BAND MASS AND FRÖHLICH COUPLING FROM A POLARON MOBILITY

Data. A model oxide crystal of the Bi₁₂SiO₂₀ kind has one effective LO mode of angular frequency ω. These readings at T = 300 K are made for the exercise; ± denotes independent standard errors, and T is taken as error-free.

Mobility: μ = 3.5 ± 0.2 cm²/(V s)
Mode energy: ħω = 60 ± 1 meV
Relative permittivity above the mode: ε∞ = 5.5 ± 0.1
Static relative permittivity: εs = 40 ± 1

Find the band mass m_b = M mₑ and the coupling α.

Premises. One carrier in an isotropic parabolic band has Fröhlich coupling to the mode; the field is weak and static. The mobility is that of Feynman, Hellwarth, Iddings and Platzman (FHIP), with a quadratic trial action whose frequencies, in units of ω, are assumed: v = 4, w = 3. They are held fixed, not optimised.

Statement. Let β = ħω/(k_B T), R = (v² − w²)/(w²v), and

a² = β²/4 + Rβ coth(βv/2), b = Rβ/sinh(βv/2),
K = ∫₀^∞ cos u [u² + a² − b cos(vu)]^(−3/2) du,
G = (v/w)³ β^(5/2) K/[3√π sinh(β/2)].

Then e/(m_b ω μ) = αG. With Δ = 1/ε∞ − 1/εs, A = Δ√(Ry/ħω), Ry the Rydberg energy, and B = e/(mₑωμ),

M = [B/(AG)]^(2/3), α = (A²B/G)^(1/3).

Here β = 2.32, G = 0.665, A = 2.36 and B = 5.51, so

M = 2.31 ± 0.10, α = 3.59 ± 0.09.

These values belong to the chosen v and w, since M varies as G^(−2/3). For v = w, K = (2/β)K₁(β/2), with K₁ the modified Bessel function, and the same data give M = 3.10.

The Fröhlich relation α = A√M is compared with the coupling that the mobility requires, α = B/(GM), as M varies, for v = 4, w = 3 and for v = w, with T = 300 K and the other readings held at their stated central values. Each crossing fixes M and α together. Setting v = w raises the mobility curve and moves the crossing from M = 2.31, α = 3.59 to M = 3.10, α = 4.16.

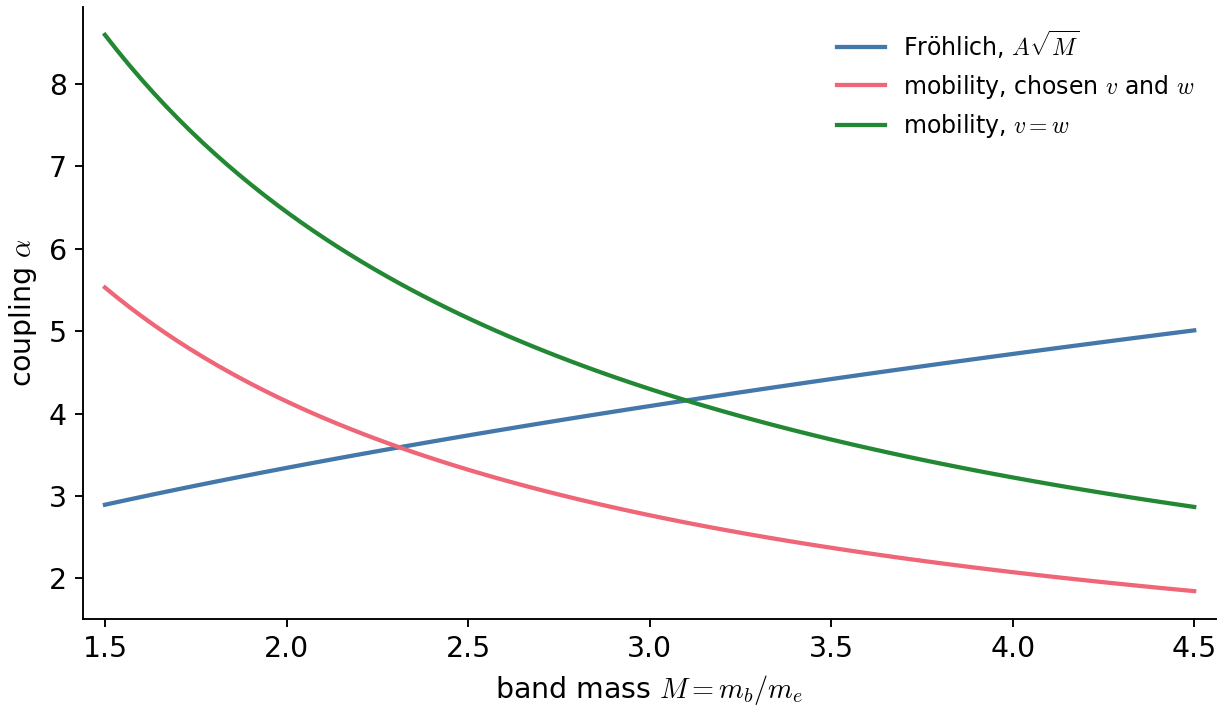

Proof of the mobility formula. With time t in units of 1/ω, FHIP gives

e/(m_b ω μ) = ∫₀^∞ t Im S(t) dt,
S(t) = [2α/(3√π)] (v/w)³ β^(3/2) cos s/[sinh(β/2) Q^(3/2)],
Q = s² + a² − b cos(vs), s = t − iβ/2.

Because S(−t) = S(t)*, the integral of tS over the real axis is 2i∫₀^∞ t Im S dt. For v ≥ w, Re Q > 0 throughout 0 < Im t ≤ β/2. The singularity of tS at t = 0 is integrable, and tS falls as |t|⁻² at the ends of the strip. The path can therefore be moved to Im t = β/2, where s is real and t = s + iβ/2. There S is even in s, so the term sS integrates to zero and iβ∫₀^∞ S ds remains. Hence e/(m_b ω μ) = (β/2)∫₀^∞ S ds = αG.

Proof of the inversion. The Fröhlich definition α = [e²/(4πε₀ħ)] Δ √(m_b/(2ħω)) equals A√M. Inserting it gives B/M = AG√M, which yields M and then α.

Errors. Let g = d ln G/d ln β at fixed v and w. Differentiation gives

g = 5/2 − (β/2) coth(β/2) + (β/K) ∂K/∂β,
∂K/∂β = −(3/2)∫₀^∞ cos u [∂a²/∂β − cos(vu) ∂b/∂β] [u² + a² − b cos(vu)]^(−5/2) du.

Since A ∝ Δω^(−1/2), B ∝ 1/(ωμ) and β ∝ ω, to first order

δM/M = −(2/3)[δμ/μ + δΔ/Δ + (1/2 + g) δω/ω],
δα/α = −(1/3)δμ/μ + (2/3)δΔ/Δ − [(2 + g)/3] δω/ω,
δΔ = −δε∞/ε∞² + δεs/εs².

Here g = −1.55. Adding the independent contributions in quadrature gives the stated errors. The mobility reading alone contributes 3.8 % to M and 1.9 % to α.